# Frozen-in metal after gettering during cooling

## Statement

A metal is dissolved in a host crystal that contains fixed sinks. Its dissolved concentration, taken as an ensemble mean, is $C(t)$, and its solubility is $C_{\rm eq}(T)$. The temperature is uniform, and $\beta=1/k_BT$. The results hold under four premises.

1. The exchange with the sinks is linear, with a capture rate $k$:

$$\frac{dC}{dt}=-k\,(C-C_{\rm eq}).\tag{1}$$

2. The rate and the solubility follow Arrhenius laws with constant prefactors and constant, positive activation energies:

$$k=k_0e^{-E_m\beta},\qquad C_{\rm eq}=C_0e^{-E_s\beta}.\tag{2}$$

3. Cooling starts at $T_0$, and $1/T$ rises linearly in time without end: $\beta=\beta_0+bt$ with $b>0$.

4. The start is in equilibrium: $C(0)=C_{\rm eq}(T_0)$.

The freezing temperature $T_\ast$ is defined by

$$k(T_\ast)=E_m\frac{d\beta}{dt}=E_mb,\qquad k_BT_\ast=\frac{E_m}{\ln\left(k_0/E_mb\right)}.\tag{3}$$

We take $k_0>E_mb$, so that $T_\ast$ is positive, and abbreviate

$$s=\frac{E_s}{E_m},\qquad C_\ast=C_{\rm eq}(T_\ast),\qquad u_0=\frac{k(T_0)}{E_mb}.$$

**Result 1 (one pool of dissolved metal).** The concentration left in solution as $t\to\infty$ is

$$C_\infty=P(s,u_0)\,\Gamma(1+s)\,C_\ast,\qquad P(s,u_0)=\frac{1}{\Gamma(s)}\int_0^{u_0}v^{s-1}e^{-v}\,dv.\tag{4}$$

The factor $P$ lies between 0 and 1 and tends to 1 as $u_0\to\infty$. In this limit, called a hot start below, the starting temperature drops out:

$$C_\infty\simeq\Gamma\!\left(1+\frac{E_s}{E_m}\right)C_{\rm eq}(T_\ast)=\Gamma(1+s)\,C_0\left(\frac{E_mb}{k_0}\right)^{s}.\tag{5}$$

**Result 2 (diffusion to fixed sinks of any shape).** Replace premise 1 by diffusion with $D=D_0e^{-E_m\beta}$ in a bounded, connected region. The concentration equals $C_{\rm eq}(T)$ on the sink surfaces, no metal crosses the other boundaries, and the initial concentration is uniform. The diffusion modes have rates $\lambda_nD$, with $0<\lambda_1\le\lambda_2\le\dots$, and weights $w_n\ge0$ that sum to 1. Let $C_\infty(\lambda)$ denote (4) evaluated with $k=\lambda D$. The final volume average of the concentration is

$$\bar c_\infty=\sum_nw_n\,C_\infty(\lambda_n),\qquad w_1C_\infty(\lambda_1)\le\bar c_\infty\le C_\infty(\lambda_1).\tag{6}$$

For a hot start of the slowest mode, whose freezing temperature is $T_{\ast1}$, this becomes

$$\bar c_\infty\simeq S\,\Gamma(1+s)\,C_{\rm eq}(T_{\ast1}),\qquad S=\sum_nw_n\left(\frac{\lambda_1}{\lambda_n}\right)^{s},\qquad w_1\le S\le1.\tag{7}$$

## The smallest model

The model gives a metal atom two places: dissolved in one well-mixed pool, or bound at a sink. The total amount is conserved, so the single variable $C$ describes the state. Each dissolved atom is captured with probability $k$ per unit time. The sinks return atoms to the pool at a rate $J$ per unit volume, which depends on temperature and is independent of the amount they hold. Then $dC/dt=J-kC$. This must vanish at $C=C_{\rm eq}$, which fixes $J=kC_{\rm eq}$ and gives (1). Capture thus has the activation energy $E_m$, and emission has $E_m+E_s$.

To connect $k$ with the sinks, take them to be spheres of radius $a$ and number density $N$. Let each draw the steady diffusion current of an isolated sphere. The steady profile that equals $C_{\rm eq}$ at $r=a$ and $C$ far away is

$$c(r)=C-(C-C_{\rm eq})\frac ar .$$

It carries the inward current $4\pi r^2D\,dc/dr=4\pi aD\,(C-C_{\rm eq})$. Multiplication by $N$ gives

$$k=\lambda D,\qquad \lambda=4\pi aN,\qquad k_0=4\pi aND_0.\tag{8}$$

In this model $E_m$ is the migration energy of the metal, and fixed $a$ and $N$ make $k_0$ constant.

## Proof of Result 1

### The remaining exposure as the variable

Under premise 3 the capture rate decays exponentially in time:

$$k(t)=k(T_0)\,e^{-t/\tau},\qquad \tau=\frac1{E_mb}.$$

Condition (3) therefore says that the capture time $1/k$ equals the time $\tau$ in which $k$ falls by a factor $e$. Since $|dT/dt|=bk_BT^2$, the same condition reads $k(T_\ast)=E_m|dT/dt|/(k_BT_\ast^2)$, with the cooling rate taken at $T_\ast$.

Define the exposure to capture that remains after time $t$:

$$u(t)=\int_t^\infty k(t')\,dt'=\frac{k(t)}{E_mb}=u_0e^{-t/\tau}.\tag{9}$$

It falls from $u_0$ to 0, obeys $du/dt=-k$, and equals 1 at $T_\ast$. For $u_0<1$ the freezing temperature lies above $T_0$ and serves as a reference point outside the schedule.

By (2), $C_{\rm eq}$ is proportional to $k^s$, and hence to $u^s$. At $u=1$ it equals $C_\ast$, so

$$C_{\rm eq}=C_\ast u^s,\qquad C_\ast=C_0\left(\frac{E_mb}{k_0}\right)^s.\tag{10}$$

Division of (1) by $du/dt=-k$ gives

$$\frac{dC}{du}=C-C_\ast u^s.\tag{11}$$

Measured in units of $C_\ast$, the solution depends on the materials and the schedule through the two numbers $s$ and $u_0$.

### Solution

The excess over the solubility, $\Delta=C-C_{\rm eq}$, obeys $d\Delta/du=\Delta-sC_\ast u^{s-1}$. With the integrating factor $e^{-u}$,

$$\frac{d}{du}\left(e^{-u}\Delta\right)=-sC_\ast u^{s-1}e^{-u}.$$

Premise 4 sets $\Delta=0$ at $u=u_0$. Integration from $u$ to $u_0$ then gives

$$C(u)=C_\ast\left[u^s+s\,e^{u}\int_u^{u_0}v^{s-1}e^{-v}\,dv\right].\tag{12}$$

At $u=0$ the first term vanishes and the integral equals $\Gamma(s)P(s,u_0)$. With $s\Gamma(s)=\Gamma(1+s)$ this is (4). As $u_0\to\infty$ the integral tends to $\Gamma(s)$, and (5) follows with (10). This proves Result 1.

### Consequences

**The sinks gain metal throughout.** The integral in (12) is positive for $u<u_0$. The solution is therefore supersaturated at every $t>0$, and $C$ decreases monotonically. The sinks need no initial store of metal to sustain the net flow.

**A finite end temperature is covered by a bound.** By (11), $e^{-u}C$ decreases with increasing $u$, while $C$ itself increases with $u$. Hence

$$C_\infty\le C(u)\le e^{u}C_\infty.\tag{13}$$

If the cooling is followed down to a temperature at which the remaining exposure is $u$, the concentration there exceeds $C_\infty$ by at most the fraction $e^u-1$.

**Faster capture leaves less metal.** Insert $C_\ast=C_{\rm eq}(T_0)\,u_0^{-s}$ in (4) and substitute $v=u_0y$:

$$C_\infty=C_{\rm eq}(T_0)\;s\int_0^1y^{s-1}e^{-u_0y}\,dy.\tag{14}$$

At fixed $T_0$ this decreases monotonically with $u_0$. It tends to the initial concentration as $u_0\to0$.

**The gamma function sums the emitted atoms that escape recapture.** An atom that is in solution at time $t$ escapes capture for all later times with probability $e^{-u(t)}$. The final pool consists of initial atoms that were never captured and of emitted atoms that were never recaptured:

$$C_\infty=C_{\rm eq}(T_0)\,e^{-u_0}+\int_0^\infty kC_{\rm eq}\,e^{-u}\,dt=C_\ast\left[u_0^se^{-u_0}+\int_0^{u_0}u^se^{-u}\,du\right].$$

An integration by parts turns this into (4). For a hot start the bracket is the mean of $u^s$ with the weight $e^{-u}$, which is $\Gamma(1+s)$. The contribution per unit time is proportional to $u^{1+s}e^{-u}$ and peaks at $u=1+s$. Provided $u_0>1+s$, the emission of the atoms that stay dissolved therefore peaks above $T_\ast$.

### An elementary case

For $s=3$ the integral in (12) is elementary, because $v^2e^{-v}$ has the antiderivative $-(v^2+2v+2)e^{-v}$:

$$\frac{C}{C_\ast}=u^3+3u^2+6u+6-3\left(u_0^2+2u_0+2\right)e^{u-u_0}.\tag{15}$$

The term $u^3$ is the solubility. The terms $3u^2+6u$ are an excess that disappears as the cooling proceeds, and the constant $6=\Gamma(4)$ is the excess that stays. The last term carries the dependence on the start. At $u=0$,

$$C_\infty=6C_\ast\left[1-e^{-u_0}\left(1+u_0+\tfrac12u_0^2\right)\right],\tag{16}$$

and the bracket is $P(3,u_0)$.

## Numbers for a model of Fe in Si

The model stands for interstitial Fe in Si, with dense oxide precipitates as the sinks. Its material parameters are assumed round values, and all results below are those of the model.

| Assumed parameter | Value |
|---|---|
| Migration energy $E_m$ | 0.7 eV |
| Diffusivity prefactor $D_0$ | 10⁻³ cm²/s |
| Solution energy $E_s$ | 2.1 eV |
| Solubility prefactor $C_0$ | 4 × 10²² cm⁻³ |
| Sink radius $a$ | 10 nm |
| Sink density $N$ | 10¹⁰ cm⁻³ |

These values give $s=3$, so (15) and (16) apply. From (8), $\lambda$ is 1.26 × 10⁵ cm⁻² and $k_0$ is 126 s⁻¹.

The furnace starts at 1100 K with a cooling rate of 0.05 K/s and follows premise 3. Then $b=|dT/dt|/(k_BT^2)$ is 4.80 × 10⁻⁴ eV⁻¹ s⁻¹, and $\tau$ is 2980 s. The initial concentration is 9.56 × 10¹² cm⁻³, and the initial exposure $u_0$ is 232.

Equation (3) gives a freezing temperature of 633 K, where the cooling rate has dropped to 0.0166 K/s. The solubility there is 7.62 × 10⁵ cm⁻³. By (16) the frozen-in concentration is

**$C_\infty$ = 4.57 × 10⁶ cm⁻³,**

a fraction 4.78 × 10⁻⁷ of the initial value. The course of the cooling follows from (9), (10) and (15):

| $u$ | $t$ (s) | $T$ (K) | $C_{\rm eq}$ (cm⁻³) | $C$ (cm⁻³) |
|---|---|---|---|---|
| $u_0$ | 0 | 1100 | 9.56 × 10¹² | 9.56 × 10¹² |
| 10 | 9370 | 771 | 7.62 × 10⁸ | 1.04 × 10⁹ |
| 4 | 1.21 × 10⁴ | 710 | 4.88 × 10⁷ | 1.08 × 10⁸ |
| 1 | 1.62 × 10⁴ | 633 | 7.62 × 10⁵ | 1.22 × 10⁷ |
| 1/10 | 2.31 × 10⁴ | 537 | 762 | 5.06 × 10⁶ |
| 0 | $\infty$ | 0 | 0 | 4.57 × 10⁶ |

The row $u=4$ marks the peak of the emission that feeds the final pool. At $T_\ast$ the solution is already supersaturated by a factor of 16, and $C$ afterwards falls by a further factor of 2.67. The final concentration equals the solubility at 664 K, which is 31 K above $T_\ast$.

The concentration $C$ levels off at $C_\infty$ below $T_\ast$, while the solubility keeps falling by orders of magnitude. The figure shows both against temperature for the model's schedule, with the start at 1100 K and a sink density of 10¹⁰ cm⁻³, so the cooling runs from right to left. At the hot end $C$ follows $C_{\rm eq}$ closely, and the curves separate gradually, beginning well above $T_\ast$.

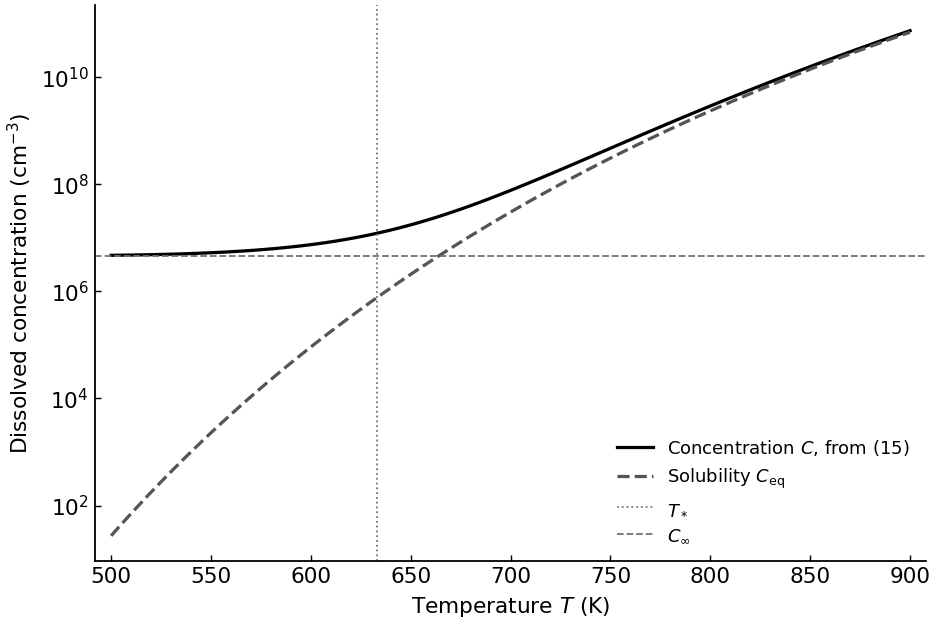

The schedule reaches 300 K after 5.87 × 10⁴ s. By (13), the concentration at that point exceeds $C_\infty$ by a fraction of at most 6.5 × 10⁻⁷.

### Dependence on the cooling rate and the sinks

For a hot start, (5) and (8) give

$$C_\infty\propto\left(\frac{b}{aN}\right)^{s}.$$

In the model, halving the cooling rate or doubling the sink density divides the frozen-in concentration by 8. Either change moves $T_\ast$ from 633 K to 601 K.

The hot-start condition can be made quantitative with (16). The deficit $1-P$ is below 0.01 when $u_0$ exceeds 8.41. At the same $b$ and $N$, this requires a starting temperature above 759 K.

The next table keeps the schedule and compares the limit (5) with the full result (4) for three lower assumed sink densities and the original one.

| $N$ (cm⁻³) | $u_0$ | $T_\ast$ (K) | Limit (5) (cm⁻³) | $P(3,u_0)$ | Result (4) (cm⁻³) |
|---|---|---|---|---|---|
| 10⁷ | 0.232 | 1370 | 4.57 × 10¹⁵ | 0.00176 | 8.04 × 10¹² |
| 10⁸ | 2.32 | 987 | 4.57 × 10¹² | 0.410 | 1.88 × 10¹² |
| 10⁹ | 23.2 | 771 | 4.57 × 10⁹ | 1.00 | 4.57 × 10⁹ |
| 10¹⁰ | 232 | 633 | 4.57 × 10⁶ | 1 | 4.57 × 10⁶ |

In the last two rows the limit and the full result agree to the figures shown. In the first row $T_\ast$ lies above $T_0$, and the limit exceeds the amount of metal initially dissolved. By (10) this happens whenever $u_0^s<\Gamma(1+s)$. An equilibrium start is therefore not sufficient for (5): the factor $P$ must also be close to 1.

## Comparison with diffusion to fixed sinks

### Proof of Result 2

Let $c(\mathbf r,t)$ be the local concentration in the host volume $V$. The excess $\delta=c-C_{\rm eq}$ vanishes on the sinks and at $t=0$, and it obeys

$$\frac{\partial\delta}{\partial t}=D\nabla^2\delta-\frac{dC_{\rm eq}}{dt}.$$

Let $\varphi_n$ be the real orthonormal eigenfunctions defined by $-\nabla^2\varphi_n=\lambda_n\varphi_n$, with $\varphi_n=0$ on the sinks and zero normal derivative on the other boundaries. They form a complete set and do not depend on time, because the sinks are fixed. The eigenvalues are positive, since $\lambda_n=\int|\nabla\varphi_n|^2dV$ and no nonzero constant vanishes on the sinks.

The source term is uniform, so expand the constant function:

$$1=\sum_ng_n\varphi_n,\qquad g_n=\int\varphi_n\,dV,\qquad w_n=\frac{g_n^2}{V}.$$

Parseval's theorem gives $\sum_nw_n=1$. With $\delta=\sum_ng_n\Delta_n(t)\varphi_n$, each amplitude obeys

$$\frac{d\Delta_n}{dt}=-\lambda_nD\,\Delta_n-\frac{dC_{\rm eq}}{dt},\qquad \Delta_n(0)=0.$$

Thus $C_n=C_{\rm eq}+\Delta_n$ solves (1) with $k=\lambda_nD$ from an equilibrium start. Every mode is a copy of the one-pool model, with the same $E_m$ and the same $s$.

The volume average is $\bar c=C_{\rm eq}+\sum_nw_n\Delta_n=\sum_nw_nC_n$. Each $C_n$ lies between 0 and $C_{\rm eq}(T_0)$, so the limit $t\to\infty$ may be taken term by term, which gives the sum in (6). All terms are non-negative, and keeping the first gives the lower bound. By (14), $C_\infty(\lambda_n)\le C_\infty(\lambda_1)$, which gives the upper bound.

The initial exposure of mode $n$ is proportional to $\lambda_n$. If $P$ tends to 1 for the slowest mode, it therefore does so uniformly for all modes. By (5), $C_\infty(\lambda_n)$ is then proportional to $\lambda_n^{-s}$, and (7) follows. The one-pool model is the case $w_1=1$, for which $S=1$.

### Internal sinks: one precipitate in a spherical cell

Assign to each precipitate a concentric sphere of radius $R$, with $\tfrac43\pi R^3N=1$ and no flux through its surface. The modes with nonzero weight are spherically symmetric:

$$\varphi_n\propto\frac{\sin q_n(r-a)}{r},\qquad \lambda_n=q_n^2,\qquad \tan q_n(R-a)=q_nR.$$

The last equation is the condition of zero slope at $R$. With it the two integrals needed for the weights reduce to

$$\int_a^Rr\sin q_n(r-a)\,dr=\frac a{q_n},\qquad \int_a^R\sin^2q_n(r-a)\,dr=\frac12\left[R-a-\frac{R}{1+q_n^2R^2}\right].$$

With $V=\tfrac43\pi(R^3-a^3)$ the weights are

$$w_n=\frac{6a^2}{q_n^2\,(R^3-a^3)\left[R-a-R/(1+q_n^2R^2)\right]}.$$

For the model's $a$ and $N$, the cell radius is 2880 nm. The lowest root gives $\lambda_1/\lambda$ = 1.006, where $\lambda=4\pi aN$. The next gives $\lambda_2/\lambda_1$ = 1940. All higher modes together have the weight $1-w_1$ = 7.4 × 10⁻⁶, which is also the relative width of the interval in (6).

The cell therefore retains $\bar c_\infty$ = 4.49 × 10⁶ cm⁻³, against 4.57 × 10⁶ cm⁻³ for the one-pool model with rate (8). The cell value is lower by 1.9 %. The shift of the slowest rate accounts for this difference, since $(\lambda/\lambda_1)^3$ = 0.981. With $k=\lambda_1D$, the one-pool model reproduces the final average of the cell to within the fraction $1-w_1$.

### An external sink: one face of a plate

Take a plate of thickness $d$ without internal sinks, with a sink at $x=0$ and no flux at $x=d$. Its modes and weights are

$$\varphi_n=\sqrt{\frac2d}\,\sin\frac{(2n-1)\pi x}{2d},\qquad \lambda_n=\frac{(2n-1)^2\pi^2}{4d^2},\qquad w_n=\frac{8}{\pi^2(2n-1)^2},$$

with the normalisation taken per unit area. The sum in (7) runs over the inverse powers of the odd integers and is expressed by the Riemann zeta function:

$$S=\frac8{\pi^2}\sum_{n=1}^\infty\frac1{(2n-1)^{2+2s}}=\frac8{\pi^2}\left(1-2^{-2-2s}\right)\zeta(2+2s).$$

For $s=3$ this gives $S$ = 0.8107, just above the lower bound $w_1=8/\pi^2$ = 0.8106. For a hot start, the plate retains this fraction of the one-pool value calculated with $k=\lambda_1D$. Since $S$ depends on the geometry and on $s$ but not on $b$, the plate, the spherical cell and the one-pool model share the hot-start law that the frozen-in concentration is proportional to $b^{E_s/E_m}$.